# Filling a through-silicon via from the bottom: shortest time and gain from a current ramp

## Problem

A blind via of depth $L$ is filled with metal from its bottom by electroplating. Metal ions reach the via mouth through an external diffusion layer of thickness $\delta>0$, beyond which their concentration is $c_0$.

(a) Find the largest deposition flux that diffusion permits when a given depth of the via is still open.

(b) Find the shortest possible fill time and prove that no current schedule is faster.

(c) Find the current ramp that attains this time.

(d) Find the shortest fill time at constant current, and the gain from ramping.

(e) Find how much of the gain a staircase of $N$ constant currents captures.

(f) Find the conditions under which the quasi-steady description is consistent.

(g) Evaluate the results for a shallow via under a thick diffusion layer.

## Premises and conventions

1. The sidewalls and the wafer surface around the mouth are inert. Metal deposits on the via bottom, and the deposit stays flat, dense and free of voids.
2. The via has a constant cross-section. The external layer is treated as a column of the same cross-section, without lateral exchange. Transport is therefore one-dimensional over the open part of the via plus the layer.
3. Ions move by diffusion with one constant coefficient $D$ in the via and in the layer. Migration and convection inside this column are left out.
4. The concentration profile is quasi-steady: at each instant it solves the steady diffusion equation for the current position of the metal surface. Part (f) derives what this requires.
5. Each deposited ion takes up $n$ electrons, and the whole current serves deposition. The deposited metal has molar volume $\Omega$.

The open depth is $z(t)$, with $z(0)=L$ and $z(T)=0$ at the fill time $T$. The total diffusion distance is

$$\ell(t)=\delta+z(t),$$

which falls from $L+\delta$ to $\delta$. The coordinate $x$ points from the metal surface, $x=0$, to the outer edge of the layer, $x=\ell$. The flux $J$ is counted positive towards the metal, in moles per area and time. The current density $i=nFJ$ is counted positive for deposition and refers to the cross-section of the via; $F$ is the Faraday constant.

## (a) The diffusion limit at a given open depth

Inert walls remove no ions, so in the quasi-steady state the same flux passes through every cross-section:

$$J=D\,\frac{dc}{dx}=\text{constant in }x .$$

The sign is positive because ions move towards smaller $x$ when $c$ increases with $x$. The concentration is therefore linear. With the value $c_s$ at the metal surface and $c_0$ at the outer edge,

$$c(x)=c_s+(c_0-c_s)\frac{x}{\ell},\qquad J=\frac{D(c_0-c_s)}{\ell}.$$

A concentration cannot be negative, so $c_s\ge 0$. This gives the limit

$$J\le J_{\lim}(\ell)=\frac{Dc_0}{\ell}=\frac{Dc_0}{\delta+z}. \tag{1}$$

Equality holds when $c_s=0$. The limit rises as the via fills, because the diffusion distance shrinks.

## (b) The shortest fill time

In a time $dt$, an area $A$ of the metal surface receives $JA\,dt$ moles. These occupy the volume $\Omega JA\,dt$, which raises the surface by $\Omega J\,dt$. The growth velocity is therefore

$$v=-\frac{dz}{dt}=-\frac{d\ell}{dt}=\Omega J. \tag{2}$$

The area has cancelled, so the fill time does not depend on the via diameter under these premises. Define

$$\kappa=\Omega Dc_0 .$$

The product $\Omega c_0$ is a pure number, so $\kappa$ has the dimension of a diffusion coefficient. Equations (1) and (2) give, for every admissible schedule,

$$\ell v\le\kappa .$$

The left side is the rate at which $\ell^2/2$ decreases:

$$\frac{d}{dt}\left(\frac{\ell^2}{2}\right)=\ell\frac{d\ell}{dt}=-\ell v\ge-\kappa .$$

Integration from $t=0$, where $\ell=L+\delta$, to $t=T$, where $\ell=\delta$, yields

$$\frac{\delta^2}{2}-\frac{(L+\delta)^2}{2}\ge-\kappa T .$$

Since $(L+\delta)^2-\delta^2=L^2+2\delta L$, this becomes

$$T\ge\frac{L^2/2+\delta L}{\kappa}.$$

The bound holds for any current schedule, including one with pauses or intervals of reversed current, since the proof used the upper limit on $J$ and no lower one.

The bound is attained when $c_s=0$ throughout the fill. Then $v=\kappa/\ell$, and direct integration over the open depth gives the same time:

$$T_{\rm r}=\int_0^L\frac{dz}{v}=\int_0^L\frac{\delta+z}{\kappa}\,dz .$$

Hence

$$\boxed{T_{\rm r}=\frac{L^2/2+\delta L}{\Omega Dc_0}} \tag{3}$$

The term $L^2/2$ comes from diffusion inside the via, whose open depth has the mean $L/2$ over the filled height. The term $\delta L$ comes from the layer, whose thickness stays constant.

## (c) The current ramp

At the limit, the inequality for $\ell^2/2$ is an equality:

$$\frac{d}{dt}\left(\frac{\ell^2}{2}\right)=-\kappa .$$

With $\ell(0)=L+\delta$ its solution is

$$\ell(t)=\sqrt{(L+\delta)^2-2\kappa t},\qquad 0\le t\le T_{\rm r}. \tag{4}$$

The positive root applies because $\ell$ is a distance. Inserting this into $i=nFDc_0/\ell$ gives the ramp

$$i_{\rm r}(t)=\frac{nFDc_0}{\sqrt{(L+\delta)^2-2\kappa t}}. \tag{5}$$

At $t=T_{\rm r}$ the expression under the root equals $\delta^2$. The current density therefore rises from

$$i_{\rm start}=\frac{nFDc_0}{L+\delta}\quad\text{to}\quad i_{\rm end}=\frac{nFDc_0}{\delta},$$

that is, by the factor $1+L/\delta$. A thick external layer thus flattens the ramp.

The charge per area provides a check. From $J=v/\Omega$,

$$\int_0^{T_{\rm r}}i_{\rm r}\,dt=\frac{nF}{\Omega}\int_0^{T_{\rm r}}v\,dt=\frac{nFL}{\Omega},$$

which is the charge needed for a metal column of height $L$.

## (d) Constant current and the gain from ramping

Let the flux have the constant value $J_0$. It must satisfy (1) at every stage of the fill:

$$J_0\le\frac{Dc_0}{\ell}\qquad\text{for all }\delta\le\ell\le L+\delta .$$

The right side is smallest at the largest distance, $\ell=L+\delta$, which occurs at the start. The initial limit therefore sets the permitted constant flux:

$$J_0\le\frac{Dc_0}{L+\delta}.$$

At constant velocity $\Omega J_0$ the fill takes $L/(\Omega J_0)$. The largest permitted flux gives the shortest such time:

$$\boxed{T_{\rm c}=\frac{L(L+\delta)}{\Omega Dc_0}} \tag{6}$$

A constant current below the initial limit takes longer than $T_{\rm c}$. At the initial limit itself, the surface concentration follows from part (a):

$$c_s=c_0-\frac{J_0\ell}{D}=c_0\left(1-\frac{\ell}{L+\delta}\right).$$

It is zero at the start and rises to $c_0L/(L+\delta)$ at the end. This final value measures the unused part of the diffusion limit.

The gain is the ratio of the two shortest times:

$$\boxed{G=\frac{T_{\rm c}}{T_{\rm r}}=\frac{2(L+\delta)}{L+2\delta}=1+\frac{L}{L+2\delta}} \tag{7}$$

For $\delta>0$ the last fraction lies between zero and one, so $1<G<2$. It decreases when $\delta/L$ increases. The limits are

$$G\to2\quad(\delta/L\to0),\qquad G\to1\quad(\delta/L\to\infty).$$

Ramping therefore gains less than a factor of two over the best constant current when an external layer is present, and the factor two is its limit for a vanishing layer.

The gain falls from nearly 2 under a thin layer to nearly 1 under a thick one, and most of the fall occurs where $\delta$ and $L$ are of similar size. The curve is equation (7) plotted against $\delta/L$, the only parameter on which $G$ depends.

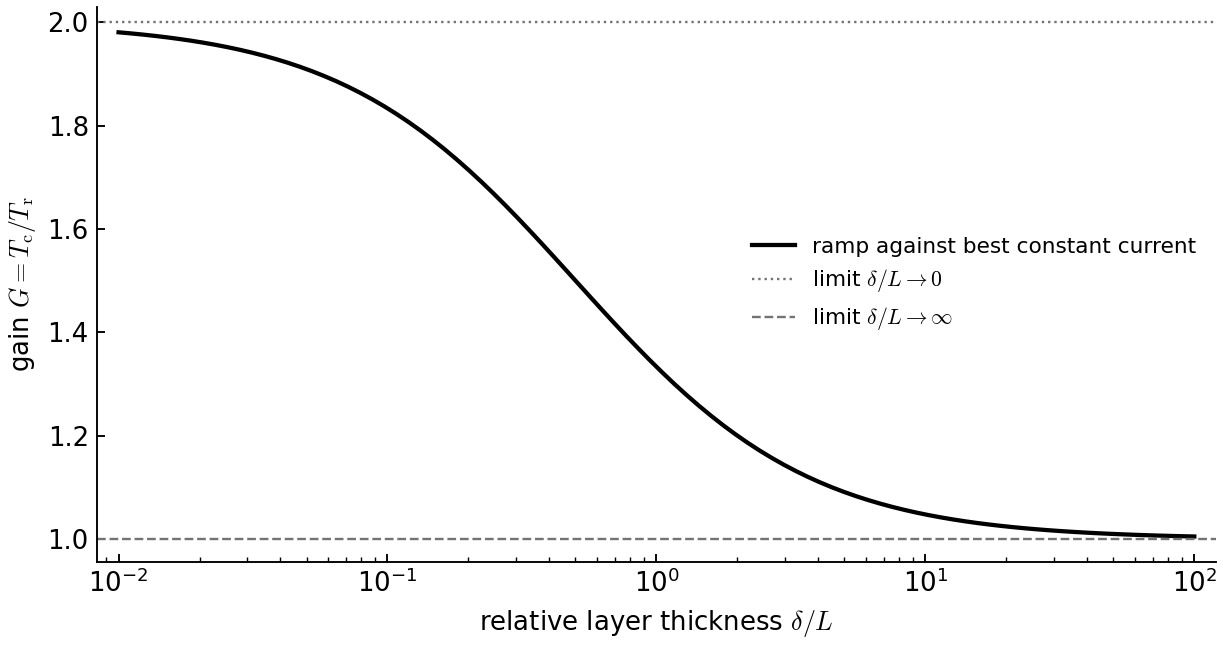

The relative time saving is

$$s=1-\frac{T_{\rm r}}{T_{\rm c}}=\frac{L(L+\delta)-L^2/2-\delta L}{L(L+\delta)}=\frac{L}{2(L+\delta)}. \tag{8}$$

Equations (3) and (6) also show the origin of the gain. Written as

$$T_{\rm r}=\frac{L}{\kappa}\left(\delta+\frac L2\right),\qquad T_{\rm c}=\frac{L}{\kappa}(\delta+L),$$

the ramped time contains the mean diffusion distance, and the constant-current time contains the largest one. When $\delta$ dominates both distances, their ratio approaches one.

**Equivalent thinning of the layer.** Suppose $\delta\ge L/2$ and let the layer be thinned to $\delta'$ while the current stays constant in time at its new initial limit. The fill then takes as long as the ramp under the original layer if

$$L+\delta'=\frac L2+\delta,\qquad\text{so}\qquad \delta'=\delta-\frac L2. \tag{9}$$

Thinning the layer by half the via depth therefore replaces the ramp.

**Operation with a concentration reserve.** Suppose the surface concentration must not fall below $(1-f)c_0$, with $0<f\le1$. Part (a) then gives

$$J\le\frac{fDc_0}{\ell}.$$

The time bound of part (b) and the shortest times (3) and (6) hold with $\kappa=\Omega Dc_0$ replaced by $f\kappa$. Both shortest times grow by the factor $1/f$, and $G$ is unchanged. The comparison must use the same $f$ for both schedules.

## (e) A staircase of constant currents

Divide the fill into $N$ steps, each at constant current. Let the diffusion distance at the step boundaries be

$$L+\delta=\ell_0>\ell_1>\dots>\ell_N=\delta,$$

and let $a_k=\ell_{k-1}-\ell_k$ be the height deposited in step $k$. The limit is tightest at the beginning of each step, where the distance is $\ell_{k-1}$. The largest permitted velocity in step $k$ is therefore $\kappa/\ell_{k-1}$, and the total time is

$$T=\frac1\kappa\sum_{k=1}^{N}\ell_{k-1}a_k .$$

To find the best boundaries, use the identity

$$\ell_{k-1}(\ell_{k-1}-\ell_k)=\frac{\ell_{k-1}^2-\ell_k^2}{2}+\frac{(\ell_{k-1}-\ell_k)^2}{2}.$$

The first terms on the right telescope when summed, and they give $[(L+\delta)^2-\delta^2]/2=L^2/2+\delta L$. Thus

$$T=T_{\rm r}+\frac{1}{2\kappa}\sum_{k=1}^{N}a_k^2 .$$

The heights satisfy $\sum_k a_k=L$. The Cauchy–Schwarz inequality gives $L^2\le N\sum_k a_k^2$, with equality for equal heights $a_k=L/N$. The shortest time with $N$ steps is therefore

$$T_N=T_{\rm r}+\frac{L^2}{2N\kappa}. \tag{10}$$

For $N=1$ this is $T_{\rm c}$, because $L^2/2+\delta L+L^2/2=L(L+\delta)$. For $N\to\infty$ it tends to $T_{\rm r}$. The captured part of the possible saving is

$$\frac{T_{\rm c}-T_N}{T_{\rm c}-T_{\rm r}}=\frac{L^2/2-L^2/(2N)}{L^2/2}=1-\frac1N . \tag{11}$$

Two steps capture half of the saving, whatever the ratio $\delta/L$. In that case the current is raised when half the via is filled.

## (f) Consistency of the quasi-steady profile

The quasi-steady equation ignores changes in the number of ions stored in the column. Their size follows from the profiles already found. Per unit area, the linear profile stores

$$S=\int_0^\ell c(x)\,dx=\frac{(c_s+c_0)\ell}{2}.$$

On the ramp $c_s=0$, so $S=c_0\ell/2$. With $d\ell/dt=-v$ and $J=v/\Omega$,

$$\left|\frac{dS}{dt}\right|=\frac{c_0v}{2}=\frac{\Omega c_0}{2}\,J .$$

At constant current $c_s=c_0-J_0\ell/D$, so

$$S=c_0\ell-\frac{J_0\ell^2}{2D},\qquad
\left|\frac{dS}{dt}\right|=v\left(c_0-\frac{J_0\ell}{D}\right)=\Omega c_s\,J_0\le\Omega c_0\,J_0 .$$

The stored amount therefore changes slowly compared with the deposition flux if

$$\Omega c_0\ll1 .$$

A second condition comes from the start. If the column initially has the uniform concentration $c_0$, it stores $c_0(L+\delta)$. The first quasi-steady profile has $c_s=0$ for the ramp and for the largest constant current alike, and it stores half of this. The surplus, if it is all deposited, forms a metal layer of thickness

$$b=\frac{\Omega c_0(L+\delta)}{2}. \tag{12}$$

The start-up supply is small compared with the metal needed if $b\ll L$. The results (3) to (11) are those of the quasi-steady model, used where $\Omega c_0\ll1$ and $b\ll L$.

## (g) Numerical illustration

The via depth is $L=$ 20 µm and the external layer has $\delta=$ 50 µm. The bath and the metal form a model system with these assumed parameters:

- diffusion coefficient $D=$ 5 × 10⁻¹⁰ m²/s (assumed);
- ion concentration $c_0=$ 800 mol/m³ (assumed);
- molar volume of the metal $\Omega=$ 7 cm³/mol (assumed);
- electrons per ion $n=$ 2 (assumed).

**Consistency.** The product $\Omega c_0$ is 0.00560, and equation (12) gives a start-up layer of 0.196 µm. Both $\Omega c_0$ and $b/L$ are below one fiftieth, so the two conditions of part (f) are met.

**Rate constant and distances.** The definition of $\kappa$ gives 2.80 µm²/s. The largest diffusion distance is 70 µm, and the mean distance is 60 µm.

**Times and currents.** Equations (3), (6) and (10) give the fill times. The current densities follow from $i=nFDc_0/\ell$ at the start of the first step and, for the ramp, at the end of the fill. For the staircase, the second level is set by $\ell=\delta+L/2$.

| Schedule | Initial current density (A/cm²) | Final current density (A/cm²) | Fill time (s) |
|---|---:|---:|---:|
| Constant current | 0.110 | 0.110 | 500 |
| Two equal-height steps | 0.110 | 0.129 | 464 |
| Continuous ramp | 0.110 | 0.154 | 429 |

In the two-step schedule the current is raised after 250 s, when half the depth is filled.

**Gain.** Equation (7) gives

$G=$ 1.17,

and equation (8) gives a time saving of 14.3 %. These two values depend on $\delta/L$ alone, so the assumed bath and metal parameters do not affect them. By equation (9), a constant current under a layer thinned to 40 µm would fill the via as quickly as the ramp does under the original layer.

The ramp saves 71.4 s in this model. Its gain is well below the limiting factor of two because the constant external layer supplies most of the diffusion distance throughout the fill.